# Feed line running past one side of a 28 GHz coil: how do I handle the partial overlap?

## Question

I have a one-turn square coil and a straight feed line in the same metal layer. The feed runs parallel to one side of the coil, but it starts partway along that side and continues beyond the corner. I want the voltage that this piece of feed induces in the coil.

For a Greenhouse summation I have the mutual inductance $F(x)$ of two parallel filaments of equal length $x$ whose ends are aligned. My segments have different lengths and are offset, so I can't insert them directly.

Here are the data, with every conductor replaced by a filament along its centre line:

- The coil is a square of side $w$ = 120 µm. Its near side runs along $x$ from 0 to 120 µm.
- The feed segment runs from $x$ = 70 µm to $x$ = 270 µm.
- The distance between the feed and the near side is 20 µm. The far side of the coil is one side length further away.
- The feed current is sinusoidal, with amplitude $I_0$ = 5 mA and frequency $f$ = 28 GHz.
- The coil terminals are open, and the gap between them is negligibly short in the model: I treat the coil as a closed square contour.

My questions:

1. What is the mutual inductance between the feed segment and the coil?
2. What voltage amplitude does the segment induce?
3. What remains if I slide the segment along $x$, at unchanged length and distance, until it starts at 130 µm and no longer overlaps the side?

## Answer

You can build the offset case from four values of your aligned formula. For segments $[a_1,a_2]$ and $[b_1,b_2]$ on parallel lines a distance $d$ apart,

$$M=\tfrac12\left[F(a_2-b_1)+F(a_1-b_2)-F(a_2-b_2)-F(a_1-b_1)\right],$$

where $F$ is continued to negative arguments as an even function. I derive this first and then put in your numbers.

### Premises and signs

I take the current as uniform along each segment, drop retardation, set the permeability to $\mu_0$ everywhere, and include no currents induced in the substrate or in other metal. The result is the contribution of the straight feed segment. Other parts of the feed circuit, including its return path, have their own terms in the sum.

Both segments in the rule point along $+x$, with $a_1<a_2$ and $b_1<b_2$. Reversing one of them changes the sign of $M$.

### Deriving the four-term rule

Neumann's formula for two parallel filaments is

$$M=\frac{\mu_0}{4\pi}\int_{a_1}^{a_2}\!ds\int_{b_1}^{b_2}\!dt\;g(s-t),\qquad g(u)=\frac{1}{\sqrt{u^2+d^2}}.$$

The aligned case has both segments running from 0 to $x$:

$$F(x)=\frac{\mu_0}{4\pi}\int_0^x\!ds\int_0^x\!dt\;g(s-t).$$

Differentiate with respect to $x$. Each upper limit contributes one integral, and the two are equal because $g$ is even:

$$F'(x)=\frac{\mu_0}{2\pi}\int_0^x g(u)\,du,\qquad F''(x)=\frac{\mu_0}{2\pi}\,g(x).$$

So the kernel in Neumann's formula is half the second derivative of $F$:

$$M=\frac12\int_{a_1}^{a_2}\!ds\int_{b_1}^{b_2}\!dt\;F''(s-t).$$

The inner integral gives

$$\int_{b_1}^{b_2}F''(s-t)\,dt=F'(s-b_1)-F'(s-b_2).$$

Integrating this over $s$ gives

$$F(a_2-b_1)-F(a_1-b_1)-F(a_2-b_2)+F(a_1-b_2),$$

and half of that is the rule. Nothing in these steps depends on whether the segments overlap, so the same expression covers partial overlap, one segment inside the other, and a gap between them.

There is a simple way to remember the signs. A start paired with an end gets a plus; two starts or two ends get a minus. For aligned segments of length $\ell$, the rule returns $\frac12[F(\ell)+F(-\ell)-2F(0)]=F(\ell)$, because $F(0)=0$.

### The function $F$

The first integral of $g$ is $\operatorname{asinh}(x/d)$. Integrating once more from 0 gives

$$F(x)=\frac{\mu_0}{2\pi}\left[x\operatorname{asinh}\frac{x}{d}-\sqrt{x^2+d^2}+d\right].$$

This expression is even in $x$, so you may insert either the signed differences or their magnitudes. The prefactor is an inductance per length and the bracket is a length, so $F$ comes out in henries. In convenient units, $\mu_0/(2\pi)$ = 0.200 pH/µm.

### 1. Mutual inductance with the coil

Traverse the coil so that its near side points along $+x$, like the feed current. The far side then points along $-x$ and enters with a minus sign. The other two sides are perpendicular to the feed, so the product $d\mathbf l\cdot d\mathbf l'$ in Neumann's formula vanishes there. The Greenhouse sum reduces to

$$M=M_\text{near}-M_\text{far}.$$

For both coil sides, $a_1=0$ and $a_2=w$. The spacings are $d_\text{near}$ = 20 µm and $d_\text{far}$ = 20 µm + 120 µm = 140 µm. The rule needs these values:

| Difference | Magnitude (µm) | Sign in rule | $F$ at near spacing (pH) | $F$ at far spacing (pH) |
|---|---:|:---:|---:|---:|
| $a_2-b_1$ | 50 | + | 9.70 | 1.77 |
| $a_1-b_2$ | 270 | + | 127.90 | 43.38 |
| $a_2-b_2$ | 150 | − | 55.11 | 14.89 |
| $a_1-b_1$ | 70 | − | 16.96 | 3.43 |

As an example of one entry, the first magnitude at the near spacing gives

$F$ = (0.200 pH/µm) × [(50 µm) × asinh(2.50) − 53.85 µm + 20 µm] = 9.70 pH.

Now add each column with its signs and halve the sum. I use unrounded values throughout, so the last printed digit may differ slightly from a sum of the rounded entries.

- Near side: $M_\text{near}$ = ½ × (9.70 + 127.90 − 55.11 − 16.96) pH = 32.77 pH.
- Far side: $M_\text{far}$ = ½ × (1.77 + 43.38 − 14.89 − 3.43) pH = 13.41 pH.

The difference is

**$M$ = 19.36 pH.**

It's tempting to count the overlapping stretch alone. That would give $F$ = 9.70 pH for the near side, which is 30 % of $M_\text{near}$. The kernel $g$ is positive for every pair of elements, so the pairs outside the overlap all add to the near-side term.

### A check through the magnetic flux

You can test both the rule and the signs without using $F$. Put the feed on the line $y=0$ and the coil at $d_\text{near}<y<d_\text{far}$. The Biot–Savart contribution of the feed segment, carrying current $I$, is

$$B_z(x,y)=\frac{\mu_0 I}{4\pi y}\left[\frac{b_2-x}{\sqrt{(b_2-x)^2+y^2}}+\frac{x-b_1}{\sqrt{(x-b_1)^2+y^2}}\right].$$

This field is the curl of the vector potential used in Neumann's formula. By Stokes' theorem, its flux through the square must therefore equal $MI$. With the traversal chosen above, the normal of the coil points along $+z$. Numerical integration of $B_z/I$ over the square gives 19.36 pH, in agreement with the four-term result and with its positive sign.

### 2. Induced voltage

Let the feed current be $I(t)=I_0\cos\omega t$, with $\omega=2\pi f$. Define the coil voltage as the time derivative of its flux linkage:

$$v(t)=M\frac{dI}{dt}=-\omega M I_0\sin\omega t,\qquad V_0=\omega M I_0.$$

The angular frequency is 1.76 × 10¹¹ rad/s, so the mutual reactance is $\omega M$ = 3.41 Ω. Multiplying by the current amplitude of 5 mA gives

**$V_0$ = 17.0 mV.**

This is a peak amplitude, because $I_0$ is one. The opposite sign convention for the induced voltage would reverse $v(t)$ and leave $V_0$ unchanged.

### 3. Sliding the feed past the corner

The feed now runs from 130 µm to 330 µm. A gap of 10 µm along $x$ separates its start from the end of the near side. The difference $a_2-b_1$ is now negative, like the other three. Because $F$ is even, you insert the gap length and keep the plus sign.

| Difference | Magnitude (µm) | Sign in rule | $F$ at near spacing (pH) | $F$ at far spacing (pH) |
|---|---:|:---:|---:|---:|
| $a_2-b_1$ | 10 | + | 0.49 | 0.07 |
| $a_1-b_2$ | 330 | + | 168.71 | 61.43 |
| $a_2-b_2$ | 210 | − | 89.77 | 27.70 |
| $a_1-b_1$ | 130 | − | 44.54 | 11.37 |

Half the signed column sums are 17.44 pH for the near side and 11.22 pH for the far side. Hence

**$M$ = 6.23 pH and $V_0$ = 5.48 mV.**

Moving the feed clear of the side reduces the induced voltage to 32 % of its earlier value, but doesn't remove it. Parallel segments couple even when their extents along $x$ have no point in common.

The near-side term falls much more steeply than the far-side term as the feed slides past the corner, so their difference $M$ shrinks. All three are plotted against the start $b_1$ of the feed segment, with its length held at 200 µm and its distance from the near side at 20 µm. $M$ passes smoothly through the point where the overlap ends and stays positive beyond it.

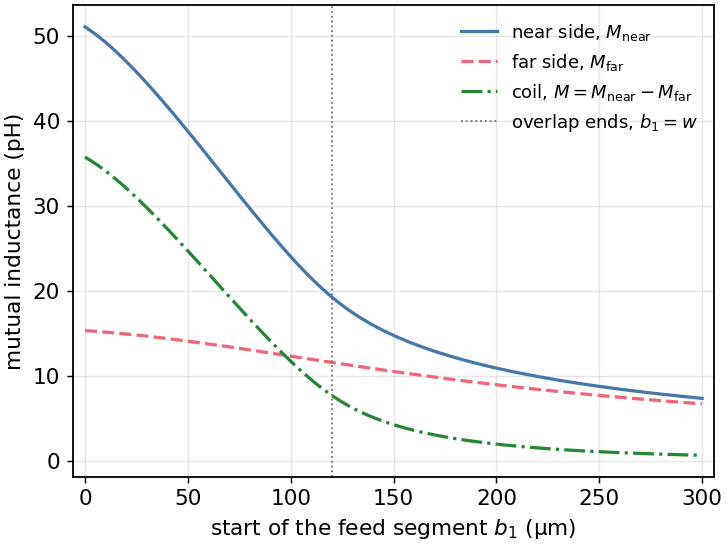

For a coil with more turns, apply the same four terms to every coil segment parallel to the feed, each with its own end coordinates and spacing. Add the terms with a plus for segments traversed along the feed current and a minus for those traversed against it.